# How sidewall charging responds to depth, film thickness, current position and grounding

A trench sidewall in SiO₂ is 2 µm deep and carries a fluorocarbon coating. The plasma delivers a net positive current density $J$ = 1 mA/cm², uniform over the wall. The coating leaks this current down to a grounded conductor at the foot of the wall. The top edge is insulated.

The model coating has an assumed sheet resistance $R_s$ = 2 × 10¹¹ Ω per square and an assumed thickness of 10 nm. The peak potential is to stay below an assumed limit $V_c$ = 5 V.

## The question

Each change below is made alone, starting from this reference state. Does the peak potential rise or fall, by what factor, and does it stay below $V_c$?

- **A.** The wall is 3 µm deep, with the same $J$ and $R_s$.
- **B.** The coating is 5 nm thick, with the same resistivity.
- **C.** The same total current arrives, but spread uniformly over the upper half of the wall alone.
- **D.** The top edge is grounded as well, with the same uniform $J$.

## The reference state

The premises are a steady state, an ohmic coating of uniform $R_s$, no conduction through the SiO₂, and a current density that does not depend on the wall potential. Nothing varies along the trench.

Let $x$ be the height above the grounded foot, and let $K(x)$ be the current per unit trench length flowing down through the coating at $x$. In steady state, $K$ carries everything that lands above $x$:

$$K(x)=\int_x^L J\,dx'=J(L-x).$$

A slice of height $dx$ and trench length $w$ has resistance $R_s\,dx/w$ and carries the current $Kw$, so $dV/dx=R_sK$. With $V(0)=0$,

$$V(x)=JR_s\left(Lx-\frac{x^2}{2}\right).$$

This is a parabola whose slope vanishes at the insulated top, where the potential peaks:

$$V(L)=\frac{JR_sL^2}{2}.$$

The condition $V(L)<V_c$ therefore requires

$$R_s<\frac{2V_c}{JL^2}.$$

The reference peak is 4 V, and the sheet resistance must stay below 2.50 × 10¹¹ Ω per square. The reference wall meets the limit.

## Prediction by reasoning

Current that lands at height $x$ must cross the resistance between $x$ and the foot. For any distribution $j(x)$ of arriving current, adding these contributions gives the potential of the insulated top:

$$V(L)=R_s\int_0^L x\,j(x)\,dx=R_s\,I'\,\langle x\rangle.$$

Here $I'$ is the total current per unit trench length, and $\langle x\rangle$ is the mean landing height weighted by current. Three questions now settle the first three changes: how much current arrives, how far does it travel, and through what sheet resistance?

**A: up, as the square of the depth.** A deeper wall collects more current, in proportion to $L$. The mean path also grows in proportion to $L$. The two factors multiply.

**B: up, in inverse proportion to the thickness.** The current and its path are unchanged. For a uniform resistivity $\rho$ and thickness $t$, $R_s=\rho/t$, so halving the thickness doubles the potential.

**C: up, by 3/2.** The total current is unchanged, but its mean landing height moves from $L/2$ to $3L/4$.

**D: down, to 1/4.** By symmetry, no current crosses mid-height. Each half of the wall then acts as a strip of length $L/2$, grounded at one end and insulated at the other. Half the length gives a quarter of the peak, which now lies at mid-height.

## Check by calculation

For **A** and **B**, the new depth or sheet resistance goes straight into $JR_sL^2/2$.

For **C**, the current density on the upper half is $2J$. Below mid-height the coating carries the full current, $K=JL$; above it, $K=2J(L-x)$. Integrating $R_sK$ over both halves gives

$$V(L)=R_s\left(\frac{JL^2}{2}+\frac{JL^2}{4}\right)=\frac{3}{4}JR_sL^2.$$

For **D**, charge conservation still gives $d^2V/dx^2=-JR_s$, now with $V(0)=V(L)=0$. Hence

$$V(x)=\frac{JR_s}{2}\,x(L-x),\qquad V_{\max}=V\!\left(\frac{L}{2}\right)=\frac{JR_sL^2}{8}.$$

The table lists the results, with the bound that $R_s$ must stay below in each state.

| State | Peak relative to reference | Peak potential (V) | Upper bound on $R_s$ (Ω per square) | Below $V_c$? |
|---|---|---|---|---|
| Reference | 1 | 4 | 2.50 × 10¹¹ | yes |
| A: deeper wall | 2.25 | 9 | 1.11 × 10¹¹ | no |
| B: thinner coating | 2 | 8 | 2.50 × 10¹¹ | no |
| C: current on upper half | 1.50 | 6 | 1.67 × 10¹¹ | no |
| D: both ends grounded | 0.250 | 1 | 1.00 × 10¹² | yes |

The calculation confirms each predicted sign and factor. The bounds separate two ways of failing. Changes A and C lower the bound while the coating stays the same. Change B leaves the bound alone and raises the coating's own sheet resistance to 4.00 × 10¹¹ Ω per square, which exceeds it.

Integrating $R_sK$ upward from the foot gives the potential along the whole wall, plotted here against the relative height $x/L$ for all five states. The current density averaged over the wall is 1 mA/cm² throughout; the depth is 2 µm except in A, and the sheet resistance is 2 × 10¹¹ Ω per square except in B. The curves for A, B and C cross $V_c$ below the top edge, while the reference stays under it and D peaks at mid-height, far below the limit.

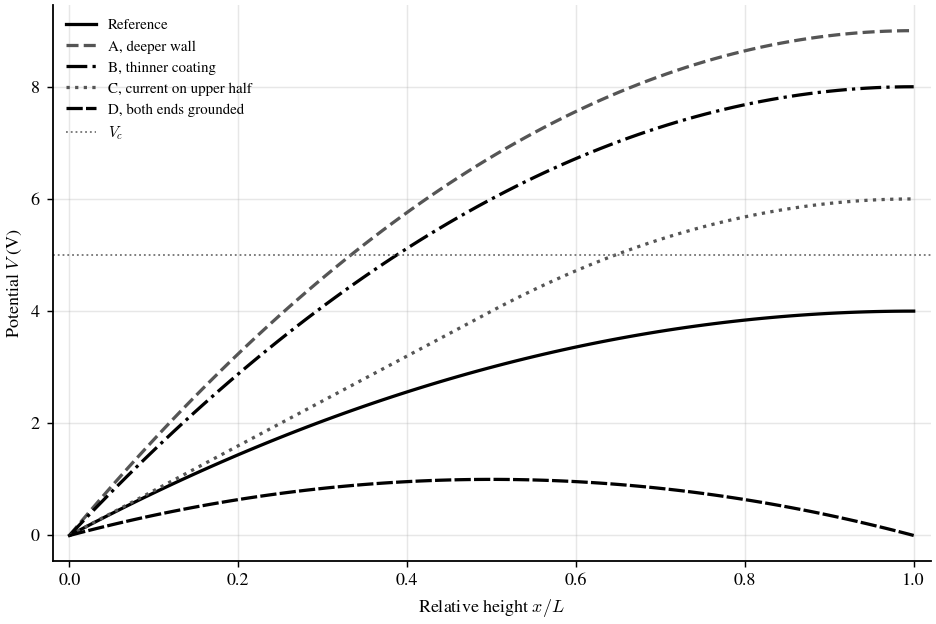

